Dear colleague,

Fermions spread over $\nu$ equivalent ellipsoidal pockets have the thermodynamics of an ordinary ideal Fermi gas with the single mass $\nu^{2/3}(m_xm_ym_z)^{1/3}$. I derive this first. I then show you how unequal pockets share their particles, how the temperature falls when pockets are added reversibly, and how that cooling law changes when electron pockets coexist with a hole pocket.

## 1. Premises and conventions

1. The particles are noninteracting fermions of spin 1/2 in three dimensions. There is no magnetic field, so each orbital state holds two particles.

2. They occupy a volume $V$ with periodic boundary conditions. In the thermodynamic limit a sum over wave vectors and spin becomes $\frac{2}{(2\pi)^3}\,V\int d^3k$.

3. The states fall into components, which I call pockets (or valleys) and label by $i$. Pocket $i$ has its centre at $\mathbf K_i$, its lowest energy, or edge, at $e_i$, and three positive principal masses. With $\mathbf q=\mathbf k-\mathbf K_i$ resolved along that pocket's own principal axes, I take for all $\mathbf q$

$$
\varepsilon_i(\mathbf q)=e_i+\frac{\hbar^2}{2}\left(\frac{q_x^2}{m_{ix}}+\frac{q_y^2}{m_{iy}}+\frac{q_z^2}{m_{iz}}\right). \tag{1}
$$

4. Particles and energy pass between pockets through a coupling that leaves the spectrum (1) unchanged. In equilibrium all pockets therefore have one temperature $T$ and one chemical potential $\mu$.

5. Masses and edges do not depend on $T$, $V$ or the filling. The pressure $P$ and entropy $S$ are those of the carriers, without any contribution from a lattice.

I write $n=N/V$ for the number density and $s=S/V$ for the entropy density. The number $\nu$ counts pockets and does not include spin. The results hold under these five premises, and I state further conditions where they enter.

## 2. From an ellipsoid to a sphere

Define the geometric mean mass of a pocket and a rescaled wave vector $\boldsymbol\kappa$ by

$$
m_i=(m_{ix}m_{iy}m_{iz})^{1/3},\qquad q_a=\left(\frac{m_{ia}}{m_i}\right)^{1/2}\kappa_a,\quad a=x,y,z. \tag{2}
$$

Substitution in (1) gives $\varepsilon_i=e_i+\hbar^2\kappa^2/2m_i$, which is isotropic. The Jacobian of the substitution is $(m_{ix}m_{iy}m_{iz}/m_i^3)^{1/2}=1$, so each ellipsoid of constant energy becomes a sphere that encloses the same number of states.

At an energy $\varepsilon>e_i$ that sphere has the radius $\kappa=[2m_i(\varepsilon-e_i)]^{1/2}/\hbar$. By premise 2, the number of states per volume inside it is

$$
G_i(\varepsilon)=\frac{2}{(2\pi)^3}\,\frac{4\pi}{3}\kappa^3=C\,m_i^{3/2}(\varepsilon-e_i)^{3/2},\qquad C=\frac{2^{3/2}}{3\pi^2\hbar^3}. \tag{3}
$$

Its derivative is the density of states per volume,

$$
g_i(\varepsilon)=\tfrac32\,C\,m_i^{3/2}(\varepsilon-e_i)^{1/2}. \tag{4}
$$

Both functions vanish below the edge. The orientation of the pocket has dropped out, and the three principal masses appear through their product alone.

## 3. Thermodynamics at any temperature

In the grand canonical ensemble each one-particle state is empty or singly occupied, independently of the others. The partition function is thus a product of factors $1+e^{(\mu-\varepsilon)/k_BT}$, and the grand potential $\Omega=-PV$ is a sum over pockets. Hence $P=\sum_iP_i$, with

$$
P_i=k_BT\int_{e_i}^\infty g_i(\varepsilon)\ln\!\left[1+e^{(\mu-\varepsilon)/k_BT}\right]d\varepsilon=\int_{e_i}^\infty G_i(\varepsilon)f(\varepsilon)\,d\varepsilon. \tag{5}
$$

Here $f=1/[e^{(\varepsilon-\mu)/k_BT}+1]$ is the Fermi function. The second form follows by parts: the boundary terms vanish because $G_i(e_i)=0$ and the logarithm decays exponentially at high energy.

I normalise the Fermi–Dirac integrals as

$$
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{e^{t-\eta}+1}.
$$

Differentiating under the integral and integrating by parts gives $F_j'=F_{j-1}$ for $j>0$. For $\eta\to-\infty$ the exponential dominates the denominator, and $F_j$ approaches $e^\eta$.

Let $\xi_i=\mu-e_i$ be the chemical potential measured from the edge, and let $\eta_i=\xi_i/k_BT$. The substitution $t=(\varepsilon-e_i)/k_BT$ turns (5) into

$$
P_i=k_BT\,a_iF_{3/2}(\eta_i),\qquad a_i=\Gamma(\tfrac52)\,C\,(m_ik_BT)^{3/2}=2\left(\frac{m_ik_BT}{2\pi\hbar^2}\right)^{3/2}. \tag{6}
$$

At fixed edges the Gibbs–Duhem relation reads $dP=s\,dT+n\,d\mu$, so the density and the entropy are derivatives of (6). For the temperature derivative at fixed $\mu$, note that $Ta_i\propto T^{5/2}$ and $\partial\eta_i/\partial T=-\eta_i/T$. Then

$$
n_i=a_iF_{1/2}(\eta_i),\qquad s_i=k_Ba_i\left[\tfrac52F_{3/2}(\eta_i)-\eta_iF_{1/2}(\eta_i)\right]. \tag{7}
$$

The energy density is $u_i=Ts_i-P_i+\mu n_i$. When you insert (6) and (7), the terms in $\eta_iF_{1/2}$ cancel and leave

$$
u_i-e_in_i=\tfrac32P_i. \tag{8}
$$

Equations (6) to (8) contain no mass other than $m_i$. An ellipsoidal pocket is therefore thermodynamically identical, at every temperature, to an isotropic ideal gas of mass $m_i$. You cannot recover the ratios of its principal masses from its density, pressure or entropy.

## 4. The degenerate limit

For $\xi_i\gg k_BT$, Sommerfeld's expansion applies to an integrand $H$ that is smooth near $\mu$ and grows no faster than a power:

$$
\int_{e_i}^\infty Hf\,d\varepsilon=\int_{e_i}^{\mu}H\,d\varepsilon+\frac{\pi^2}{6}(k_BT)^2H'(\mu)+O(T^4).
$$

With $H=G_i$, equation (5) becomes

$$
P_i=\tfrac25\,C\,m_i^{3/2}\xi_i^{5/2}\left[1+\frac{5\pi^2}{8\eta_i^2}+O(\eta_i^{-4})\right]. \tag{9}
$$

Differentiating with respect to $\mu$ and to $T$ gives

$$
n_i=C\,m_i^{3/2}\xi_i^{3/2}\left[1+\frac{\pi^2}{8\eta_i^2}+O(\eta_i^{-4})\right], \tag{10}
$$

$$
s_i=\frac{\pi^2}{3}k_B^2T\,g_i(\mu)\left[1+O(\eta_i^{-2})\right]. \tag{11}
$$

A pocket whose edge lies above $\mu$ has $\eta_i\to-\infty$ as $T\to0$. Its density, pressure and entropy then vanish exponentially.

## 5. Equivalent pockets

Call $\nu$ pockets equivalent if they have the same edge, which I set to zero, and the same mean mass $m$. Their axes may point in different directions. All have the same $\eta$, so summing (6) and (7) multiplies each expression by $\nu$. Since the mass enters as $m^{3/2}$, the sum is a single ideal gas of mass

$$
M=\nu^{2/3}m=\nu^{2/3}(m_xm_ym_z)^{1/3}. \tag{12}
$$

The Fermi energy $E_F=k_BT_F$ is the value of $\mu$ at $T=0$. From (10), $n=C\nu m^{3/2}E_F^{3/2}$, and so

$$
E_F=\frac12\,\frac{\hbar^2}{m}\left(\frac{3\pi^2n}{\nu}\right)^{2/3},\qquad T_F=\nu^{-2/3}\,T_F^{(1)}. \tag{13}
$$

Here $T_F^{(1)}$ is the Fermi temperature that the same density would have in one pocket.

Now introduce the reduced temperature $\theta=T/T_F$. Equating $C\nu m^{3/2}E_F^{3/2}$ to the sum of the densities (7) gives

$$
\Gamma(\tfrac52)\,F_{1/2}(\eta)=\theta^{-3/2}. \tag{14}
$$

The left side rises steadily from zero to infinity with $\eta$. Equation (14) therefore fixes $\eta$ as a function of $\theta$, and $\nu$ does not appear in that function. Dividing the pressure and the entropy by the density, we obtain

$$
P=nE_F\,w(\theta),\qquad w=\theta\,\frac{F_{3/2}(\eta)}{F_{1/2}(\eta)}, \tag{15}
$$

$$
\frac{S}{Nk_B}=\sigma(\theta),\qquad \sigma=\frac52\,\frac{F_{3/2}(\eta)}{F_{1/2}(\eta)}-\eta. \tag{16}
$$

By (8) the energy is $U=\tfrac32NE_Fw(\theta)$. Both $w$ and $\sigma$ increase strictly with $\theta$. Indeed, at fixed $N$ and $V$ we have $\partial U/\partial T=T\,\partial S/\partial T=C_V$, and the heat capacity $C_V$ is positive because it equals the canonical variance of the energy divided by $k_BT^2$.

For $\theta\ll1$, equation (10) reads $E_F^{3/2}=\mu^{3/2}(1+\pi^2\theta^2/8)$ to second order, so that $\mu=E_F(1-\pi^2\theta^2/12)$. Inserting this in (9) produces the relative correction $(5/8-5/24)\pi^2\theta^2$. In (11) we use $\sum_ig_i(E_F)=3n/2E_F$, which follows from (3) and (4). The results are

$$
P=\frac25nE_F\left[1+\frac{5\pi^2}{12}\theta^2+O(\theta^4)\right],\qquad \frac{S}{Nk_B}=\frac{\pi^2}{2}\,\frac{T}{T_F}+O(\theta^3). \tag{17}
$$

**At fixed $n$ and $m$, the Fermi energy and the zero-temperature pressure scale as $\nu^{-2/3}$. At fixed $n$, $m$ and $T\ll T_F$, the entropy per particle scales as $\nu^{2/3}$.** The heat capacity scales in the same way, since an entropy linear in $T$ gives $C_V=S$.

The powers for pressure and entropy at fixed $T$ belong to the degenerate limit. For $\theta\gg1$ we have $F_j\to e^\eta$, and (14) makes $e^\eta$ proportional to $1/\nu$ at fixed $n$ and $T$. Then (15) gives $P=nk_BT$ for any $\nu$, while (16) gives an entropy per particle that exceeds the one-pocket value by $k_B\ln\nu$.

## 6. Unequal pockets

If the masses and edges differ, the common chemical potential decides the populations. At $T=0$, equation (10) gives

$$
n_i=\begin{cases}C\,m_i^{3/2}(\mu-e_i)^{3/2},&\mu>e_i,\\[2pt]0,&\mu\le e_i,\end{cases}\qquad \sum_in_i=n. \tag{18}
$$

Above the lowest edge the sum is continuous, strictly increasing and unbounded in $\mu$, so each $n>0$ determines one $\mu$. Two occupied pockets share particles in the ratio

$$
\frac{n_1}{n_2}=\left(\frac{m_1}{m_2}\right)^{3/2}\left(\frac{\mu-e_1}{\mu-e_2}\right)^{3/2}. \tag{19}
$$

If there are just these two, with $e_2>e_1$, the upper one stays empty until $\mu$ reaches $e_2$. That happens at the density $C\,m_1^{3/2}(e_2-e_1)^{3/2}$.

For the occupied pockets, (3) and (4) give $g_i(\mu)=3n_i/2\xi_i$. Provided that each of them is degenerate and the other edges lie many $k_BT$ above $\mu$, the leading terms of (9) and (11) add up to

$$
P=\frac25\sum_in_i\xi_i,\qquad s=\frac{\pi^2}{2}k_B^2T\sum_i\frac{n_i}{\xi_i}. \tag{20}
$$

At equal populations, then, the pocket with the smaller $\xi_i$ supplies less of the pressure and more of the entropy.

When the edges coincide, all the $\eta_i$ are equal, and (7) gives $n_i\propto m_i^{3/2}$ at every temperature. The mixture is again a single ideal gas, with $M^{3/2}=\sum_im_i^{3/2}$. Equation (12) is the special case of equal masses.

## 7. Raising the number of pockets adiabatically

To change $\nu$ we need a definite process. Take $\nu_A$ pockets with their edges at zero and $\nu'$ further pockets, of the same mean mass, with their edges at $\delta$. Suppose that you can control $\delta$ from outside without changing the masses, $N$ or $V$.

In state A, $\delta$ is so large that the extra pockets are empty; formally $\delta\to\infty$. In state B, $\delta=0$, and there are $\nu_B=\nu_A+\nu'$ equivalent pockets. I assume that the carriers exchange no heat with anything else, and that you lower $\delta$ slowly enough for premise 4 to hold throughout. The process is then reversible and adiabatic, so the second law keeps $S$ constant.

Both end states obey (16), whence $\sigma(\theta_A)=\sigma(\theta_B)$. Since $\sigma$ is strictly increasing, $\theta_A=\theta_B$. The temperature thus changes by the same factor as the Fermi temperature, and (13) gives

$$
\frac{T_B}{T_A}=\left(\frac{\nu_A}{\nu_B}\right)^{2/3},\qquad \frac{T}{T_F^{(1)}}=\theta\,\nu^{-2/3}. \tag{21}
$$

**Adiabatically raising $\nu$ lowers $T/T_F^{(1)}$ as $\nu^{-2/3}$, while $T/T_F$ keeps its value.** The gas ends colder but no more degenerate. No low-temperature expansion entered this argument, so (21) holds at any initial temperature.

By (15), the pressure and the energy fall by the same factor as $T$. The energy lost is work done on whatever moves the edges: at constant entropy $dU=Nx\,d\delta$, where $x$ is the fraction of the particles in the moving pockets.

You can also follow the temperature between the end states, wherever all occupied pockets are degenerate. Eliminating $\xi_i$ between (4) and (18) gives $g_i(\mu)=\tfrac32C^{2/3}m\,n_i^{1/3}$. Each fixed pocket holds the density $n(1-x)/\nu_A$, and each moving one holds $nx/\nu'$. By (11), constant entropy means constant $T\sum_ig_i(\mu)$, so to leading order

$$
\frac{T}{T_A}=\frac{\nu_A^{2/3}}{\nu_A^{2/3}(1-x)^{1/3}+\nu'^{\,2/3}x^{1/3}}. \tag{22}
$$

The denominator is concave in $x$, and its derivative vanishes where $(1-x)/\nu_A=x/\nu'$, that is, where all pockets are equally filled. There it equals $\nu_B^{2/3}$. The lowest temperature allowed by (22) is therefore reached at $\delta=0$, and it agrees with (21).

To see why reversibility is a condition, suppose instead that the extra pockets already lie at zero energy, empty and disconnected, and that you simply open the exchange. No work is done, so $U=\tfrac32NE_Fw(\theta)$ is conserved. Since $E_F$ falls, $w$ must rise by the factor $(\nu_B/\nu_A)^{2/3}$. Then $\theta$ rises and so does the entropy, and (21) does not describe that process.

## 8. Electron pockets together with a hole pocket

Now add a band with a finite number of states and a maximum at the energy $\Delta>0$, above the electron edges at zero. Write its energies as $\varepsilon=\Delta-\varepsilon'$. For each of its states, the identity $\ln(1+e^y)=y+\ln(1+e^{-y})$ gives the contribution to $\Omega$ as

$$
-k_BT\ln\!\left[1+e^{(\mu-\varepsilon)/k_BT}\right]=(\varepsilon-\mu)-k_BT\ln\!\left[1+e^{(\Delta-\mu-\varepsilon')/k_BT}\right]. \tag{23}
$$

Summed over the band, the first term is the grand potential of the filled band. At fixed $\mu$ it does not depend on $T$, so it carries no entropy. The second term describes fermions, the holes, with energy $\varepsilon'$ and chemical potential $\Delta-\mu$.

In that second term I take $\varepsilon'$ to have the quadratic form of (1) for all $\mathbf q$, with zero edge and with positive principal masses of geometric mean $M_{\rm h}$. Sections 2 to 4 then apply to the holes with $\xi=\Delta-\mu$. Their density $p$ counts the electrons missing from the band.

Let the $\nu$ electron pockets be equivalent, with the combined mass $M_{\rm e}=\nu^{2/3}m$. I assume compensation: the total number of electrons is the number that would just fill the hole band, so $n=p$. At $T=0$ write $E_{\rm e}=\mu$ and $E_{\rm h}=\Delta-\mu$ for the two Fermi energies. By (18), compensation requires $M_{\rm e}E_{\rm e}=M_{\rm h}E_{\rm h}$. Together with $E_{\rm e}+E_{\rm h}=\Delta$, this gives

$$
E_{\rm e}=\frac{M_{\rm h}\,\Delta}{M_{\rm e}+M_{\rm h}},\qquad E_{\rm h}=\frac{M_{\rm e}\,\Delta}{M_{\rm e}+M_{\rm h}},\qquad n=p=C\left(\frac{M_{\rm e}M_{\rm h}\,\Delta}{M_{\rm e}+M_{\rm h}}\right)^{3/2}. \tag{24}
$$

Suppose that $k_BT$ is much smaller than both Fermi energies. The total density of states in (11) is $\tfrac32C(M_{\rm e}^{3/2}E_{\rm e}^{1/2}+M_{\rm h}^{3/2}E_{\rm h}^{1/2})$. After inserting (24), the two terms have the common factor $[M_{\rm e}M_{\rm h}\Delta/(M_{\rm e}+M_{\rm h})]^{1/2}$, multiplied by $M_{\rm e}$ and $M_{\rm h}$ respectively. Hence

$$
s=\frac{\pi^2}{2}\,C\,k_B^2T\left[\Delta\,M_{\rm e}M_{\rm h}(M_{\rm e}+M_{\rm h})\right]^{1/2}, \tag{25}
$$

and the holes carry the fraction $M_{\rm h}/(M_{\rm e}+M_{\rm h})$ of this entropy.

Repeat the process of section 7 on the electron pockets, holding $\Delta$ and $M_{\rm h}$ fixed. The conserved quantities are now $s$ and $n-p$. The density $n$ itself grows with $\nu$, according to (24). Equating the entropies (25) of the two end states gives

$$
\frac{T_B}{T_A}=\left(\frac{\nu_A}{\nu_B}\right)^{1/3}\left(\frac{\nu_A^{2/3}m+M_{\rm h}}{\nu_B^{2/3}m+M_{\rm h}}\right)^{1/2}. \tag{26}
$$

The ratio in the second bracket increases with $M_{\rm h}$, from $(\nu_A/\nu_B)^{2/3}$ for very light holes to 1 for very heavy ones. The cooling factor of the compensated gas therefore lies between $(\nu_A/\nu_B)^{2/3}$ and $(\nu_A/\nu_B)^{1/3}$. For light holes it tends to the fixed-density result (21).

The hole mass $M_{\rm h}$, in units of $m$, varies along the horizontal axis of the figure, which shows the cooling factor (26) for a change from $\nu_A$ = 1 to an assumed $\nu_B$ = 3 electron pockets. You can see the factor rise from the fixed-density value 0.481 towards the heavy-hole limit 0.693, with the crossover where $M_{\rm h}$ is comparable to the combined electron mass $M_{\rm e}$. The vertical line marks the ratio $M_{\rm h}/m$ = 6.0 of the masses assumed in section 9.

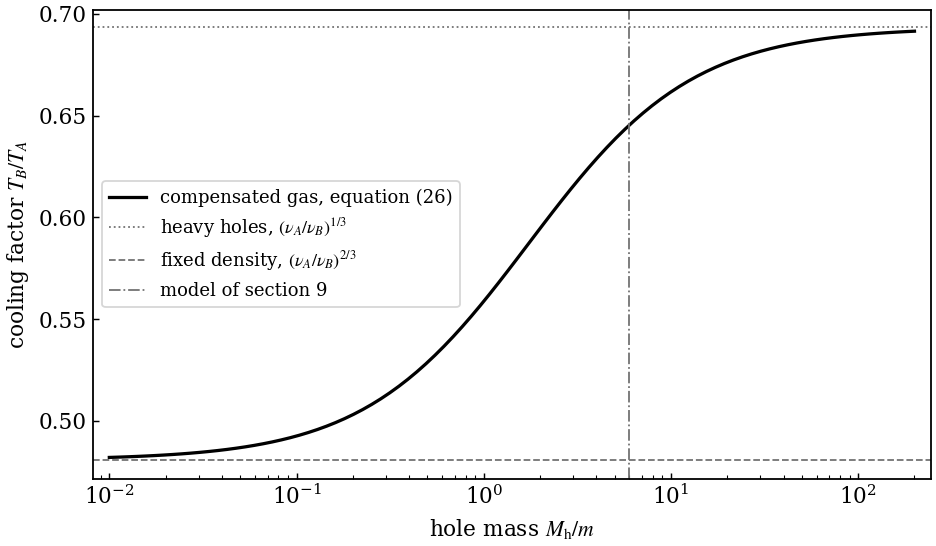

## 9. Numerical illustration

Take a model semimetal contact layer, thick enough for premise 2 to apply, with 3 equivalent electron pockets and one hole pocket. The pocket counts and all band parameters are assumed, so the results belong to this model and are not data for bismuth or any other real semimetal.

In units of the free-electron mass $m_0$, the assumed principal masses are 0.005, 0.01 and 0.2 for the electrons, and 0.06, 0.06 and 0.6 for the holes. The assumed overlap is $\Delta$ = 40 meV. Equation (2) gives $m/m_0$ = 0.0215 for one electron pocket and $M_{\rm h}/m_0$ = 0.129 for the hole pocket.

In state A two of the electron pockets are raised far enough to be empty, and the carriers are at 4 K. You then lower those pockets reversibly, without heat exchange, until all three are equivalent, which is state B. Equations (12) and (24) to (26) give the following values.

| Quantity | State A, $\nu$ = 1 | State B, $\nu$ = 3 |
|---|---|---|
| $M_{\rm e}/m_0$ | 0.0215 | 0.0448 |
| $E_{\rm e}$ (meV) | 34.3 | 29.7 |
| $E_{\rm h}$ (meV) | 5.71 | 10.3 |
| $n=p$ at $T=0$ (cm⁻³) | 9.12 × 10¹⁶ | 2.21 × 10¹⁷ |
| $s/T$ (J m⁻³ K⁻²) | 0.109 | 0.169 |
| Fraction of the entropy in holes | 0.857 | 0.743 |
| $T$ (K) | 4 | 2.58 |
| $k_BT/E_{\rm h}$ | 0.0603 | 0.0216 |

In both states $E_{\rm h}$ is the smaller Fermi energy and $k_BT$ is less than a tenth of it. To test the degenerate approximation directly, I solve $n=p$ with the full integrals (7) at the two tabulated temperatures. The entropy densities are then 0.4359 J m⁻³ K⁻¹ in state A and 0.4370 J m⁻³ K⁻¹ in state B. Each lies within one percent of the common value 0.4372 J m⁻³ K⁻¹ given by (25).

Electrons alone, held at fixed density, would cool from 4 K to 1.92 K by (21), and the heavy-hole limit of (26) would give 2.77 K. In the compensated model the carrier density grows by a factor of 2.42, the holes hold more than half of the entropy in both states, and you reach the intermediate temperature of 2.58 K.